# Adhesion of a plastically flattened particle: scaling, limits and crossovers

Adhesion can flatten a soft particle against a wafer without any applied load. If the flattened contact then separates elastically, the pull-off force is

$$F_e=\sqrt{8\pi E^*w a^3},\qquad a=\sqrt{\frac{2wR}{H}},$$

which combine to

$$F_e=\sqrt{8\pi E^*}\;w^{5/4}\left(\frac{2R}{H}\right)^{3/4}.$$

Here $R$ is the particle radius, $w$ the work of adhesion per area, $H$ the particle hardness (the mean pressure of full plastic flow) and $E^*$ the contact modulus, with $1/E^*=1/E_1'+1/E_2'$ and $E_i'=E_i/(1-\nu_i^2)$ for particle (1) and substrate (2). Whether separation is elastic is a separate condition, derived below.

## Premises and derivation

**Formation.** The substrate stays flat and the particle is a truncated sphere. Its energy is taken as $H$ times the volume of the flattened cap, minus $w$ times the contact area. Changes in free-surface energy are left out. For cap height $h\ll R$, the volume is $\pi Rh^2$ and $a^2=2Rh$, so

$$U=\pi HRh^2-2\pi wRh .$$

The minimum lies at $h=w/H$, which gives $a^2=2wR/H$.

**Separation.** The joint is taken as a conforming disc, free of stress at zero load, whose edge opens as a crack. Both bodies have the frictionless half-space compliance of a flat punch, so a pull $F$ gives the displacement $\delta=F/(2aE^*)$ and the stored energy $aE^*\delta^2$. The energy released per area of opened contact, at fixed $\delta$, is

$$G=\frac{1}{2\pi a}\frac{\partial (aE^*\delta^2)}{\partial a}=\frac{F^2}{8\pi E^*a^3}.$$

Setting $G=w$ gives $F_e$. At fixed $F$ or fixed $\delta$, $G$ rises as $a$ shrinks, so the opening runs to completion.

## Dimensional analysis

The five quantities $F,R,w,H,E^*$ contain two independent dimensions, force and length. They therefore form three groups:

$$\frac{F}{wR}=\Phi\!\left(\frac{E^*}{H},\frac{w}{HR}\right).$$

The derivation supplies the function:

$$\frac{F_e}{wR}=2^{3/4}\sqrt{8\pi}\left(\frac{E^*}{H}\right)^{1/2}\left(\frac{w}{HR}\right)^{1/4}.$$

The exponents of $F_e$ are $3/4$ in $R$, $-3/4$ in $H$, $5/4$ in $w$ and $1/2$ in $E^*$. Doubling $R$ multiplies the force by 1.68; doubling $w$ multiplies it by 2.38.

## Small particle, large adhesion or low hardness

These three limits share one parameter, $\varepsilon=2w/(HR)$. For a cap of any height, the volume is $\pi h^2(3R-h)/3$ and $a^2=2Rh-h^2$. Minimising the same energy gives

$$a^2=\frac{2wR}{H}\sqrt{1-\frac{a^2}{R^2}},\qquad
\frac{a^2}{R^2}=\frac{\varepsilon\sqrt{\varepsilon^2+4}-\varepsilon^2}{2}.$$

The two ends follow by expansion:

- For $\varepsilon\ll1$: $a=\sqrt{2wR/H}\,(1-\varepsilon/4+\dots)$. With the half-space compliance retained, this change of radius multiplies $F_e$ by $1-3\varepsilon/8$.
- For $\varepsilon\gg1$: $a=R\,(1-1/(2\varepsilon^2)+\dots)$. The radius saturates in this geometric model. The force law is not carried into this limit, because its half-space premise requires $a\ll R$.

The leading radius laws intersect at $\varepsilon=1$, or $R_g=2w/H$.

## Large particle, small adhesion or high hardness

At the other end the sphere deforms elastically. Johnson–Kendall–Roberts (JKR) theory, for an elastic sphere with short-range adhesion, gives the load (compression positive)

$$P=\frac{4E^*a^3}{3R}-\sqrt{8\pi E^*wa^3}.$$

Setting $P=0$ gives $a_J^3=9\pi wR^2/(2E^*)$. Minimising $P$ over $a^{3/2}$ gives the pull-off force $F_J=\tfrac32\pi wR$.

As a matching rule, take the larger of the plastic and elastic zero-load radii. They are equal at

$$R_p=\frac{2^5E^{*2}w}{3^4\pi^2H^3},$$

and the plastic radius is the larger for $R<R_p$. This rule joins two limiting laws and supplies no correction term between them. In terms of $R_p$, the elastic-separation force becomes

$$F_e=6\pi wR\left(\frac{R_p}{R}\right)^{1/4}.$$

At $R=R_p$ the radii match, but $F_e=4F_J$: the flattened joint and the elastic sphere have different shapes.

## Soft and stiff substrates

Let $m=E_1'/E_2'$. At fixed $a$ and $w$, the force varies as $\sqrt{E^*}$, with $E^*=E_1'/(1+m)$. Hence:

- Stiff substrate, $m\ll1$: $F_e=\sqrt{8\pi E_1'wa^3}\,(1-m/2+\dots)$.
- Compliant substrate, $m\gg1$: $F_e=\sqrt{8\pi E_2'wa^3}\,(1-1/(2m)+\dots)$.

The leading laws cross at $m=1$. Raising the modulus of the stiffer body therefore has a bounded effect on the force.

## When separation is elastic

Let $S$ be the largest mean tension that the joint carries before the particle flows. The load is then capped at

$$F_t=\pi a^2S=2\pi wR\,\frac SH .$$

Elastic separation requires $F_e<F_t$, or

$$\frac SH>3\left(\frac{R_p}{R}\right)^{1/4},\qquad
R>R_t=\frac{2^5E^{*2}wH}{\pi^2S^4}.$$

Since $R_t/R_p=(3H/S)^4$, the range $R_t<R<R_p$ exists only if $S>3H$. For equal resistance in tension and compression, $S=H$, every adhesion-flattened contact with $R<R_p$ reaches its flow cap first. The cap is then $2\pi wR$, linear in $R$ and independent of $H$ and $E^*$.

## Numbers for a 2 micrometre particle

Consider an indium particle of diameter 2 µm on silica in dry nitrogen, represented by a model metal sphere on a model oxide. There is no liquid bridge, and electrostatic forces and weight are left out. The assumed parameters are $w$ = 0.1 J/m², $H$ = 10 MPa and $E^*$ = 10 GPa. All results belong to this model.

| Quantity | Value |
|---|---|
| Contact radius $a$ | 141 nm |
| Geometric parameter $\varepsilon$ | 0.0200 |
| Elastic-separation force $F_e$ | 8.43 µN |
| $F_e$ with the factor $1-3\varepsilon/8$ | 8.37 µN |
| Mean tension at $F_e$ | 134 MPa |
| Flow cap $F_t$ for assumed $S=H$ | 0.628 µN |

The mean tension at $F_e$ is 13.4 times $H$. Thus $F_e$ is the pull-off force if tensile flow is suppressed up to that stress. With $S=H$, the particle flows first and the joint carries at most $F_t$.

Changing one parameter at a time moves the model to these crossovers:

| Parameter | Geometric saturation, $\varepsilon=1$ | Elastic formation, $R=R_p$ |
|---|---|---|
| $R$ | 0.0200 µm | 400 µm |
| $w$ | 5 J/m² | 2.50 × 10⁻⁴ J/m² |
| $H$ | 0.200 MPa | 73.7 MPa |
| $E^*$ | none | 0.500 GPa |

The model particle lies between the two crossovers in $R$, $w$ and $H$, and above the one in $E^*$. Its contact is therefore formed plastically. To use the scaling $F\propto R^{3/4}H^{-3/4}$ for its removal, one must also establish $S>3H(R_p/R)^{1/4}$; otherwise the flow cap sets the force.

The plastic curve for a cap of any height levels off towards $a/R=1$ as $R$ falls below $R_g$, while the leading law keeps rising. Both are plotted against $R$ together with the JKR zero-load radius, with $w$ = 0.1 J/m², $H$ = 10 MPa and $E^*$ = 10 GPa held fixed. The plastic radius is larger than the elastic one between $R_g$ and $R_p$, and smaller beyond $R_p$ = 400 µm.

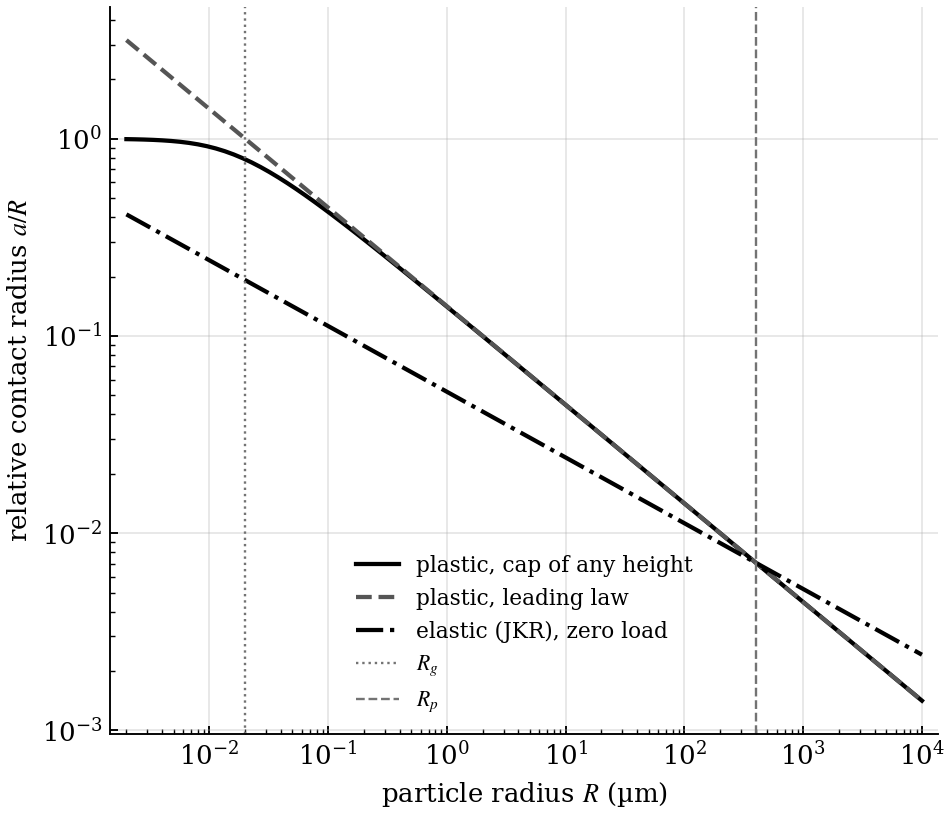

